# A hopping barrier from initial rates

A 2 nm HfO₂ film is loaded with neutral oxygen vacancies at 1100 K, then cut off from their source. During an anneal, the vacancies drain into SiO₂ on one side, pulling oxygen out of it. The figure shows the flux from a diffusion model with rough, illustrative energies; every film starts with the same stock.

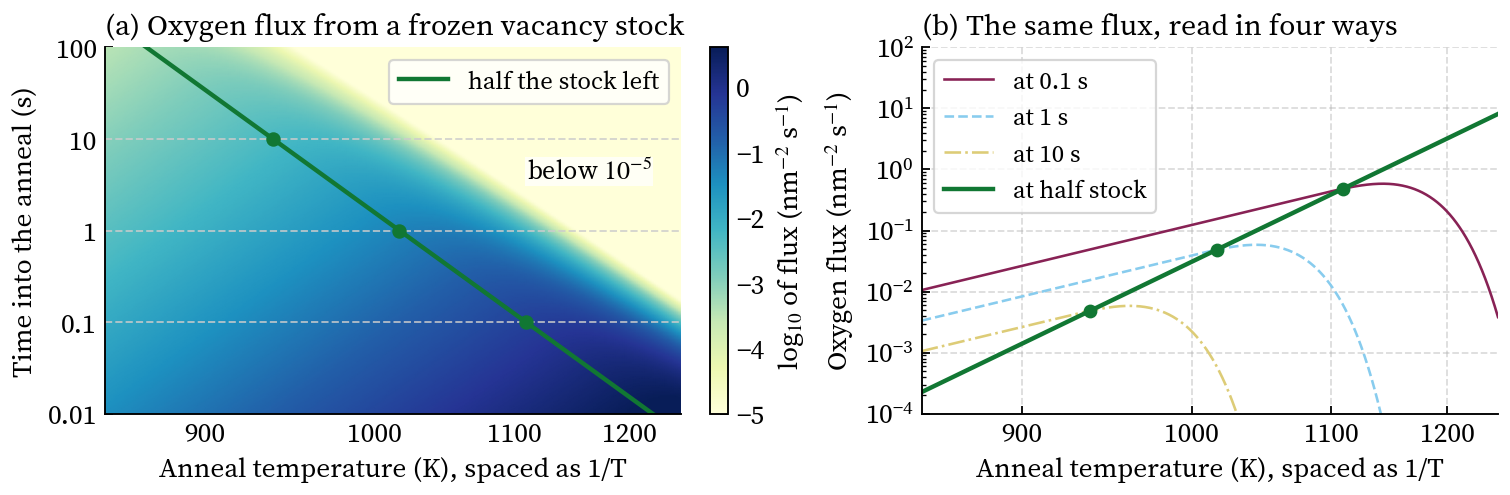

## Exercise

To measure the vacancy hopping barrier $E_m$, a group records the flux 0.1 s into each anneal, at 900 and 1000 K, and makes an Arrhenius plot.

1. Estimate how much of the stock has gone by then at 1000 K.
2. What activation energy will they report? What does the green line in panel (b) give over the same interval?
3. Use the vertical spacing of the three thin curves at the left edge of (b) to decide which value is $E_m$.

## Solution

**1.** Follow 1000 K up to the green line in (a): half the stock is left after about 1.6 s. At the left edge of (b), each tenfold increase in time divides the flux by about $3\approx\sqrt{10}$, so early flux varies as $t^{-1/2}$ and the accumulated loss as $t^{1/2}$. The loss at 0.1 s is roughly $0.5\sqrt{0.1/1.6}\approx 0.13$.

**2.** From 900 to 1000 K, the dark red curve rises about 4.7-fold and the green line about 22-fold. With $k$ the Boltzmann constant,

$$E=\frac{k\ln(J_{1000}/J_{900})}{1/900-1/1000}=0.776\ \text{eV}\times\ln\frac{J_{1000}}{J_{900}},$$

which gives 1.2 eV and 2.4 eV.

**3.** For diffusivity $D$, thickness $L$ and initial concentration $c_0$, the flux has the form

$$J=\frac{c_0D}{L}\,g\!\left(\frac{Dt}{L^2}\right).$$

The observed $t^{-1/2}$ requires $g\propto(Dt/L^2)^{-1/2}$, hence $J\propto\sqrt{D/t}$. The group measures $E_m/2$. At equal remaining stock, $g$ is constant and $J\propto D$, so the green line gives $E_m=2.4$ eV.

Initial rates are often trusted because little has been consumed. Here the film is still nearly 90% full, yet the barrier comes out halved: in the hotter film, the depleted zone beside the SiO₂ has already spread further, so faster hops work on a shallower gradient.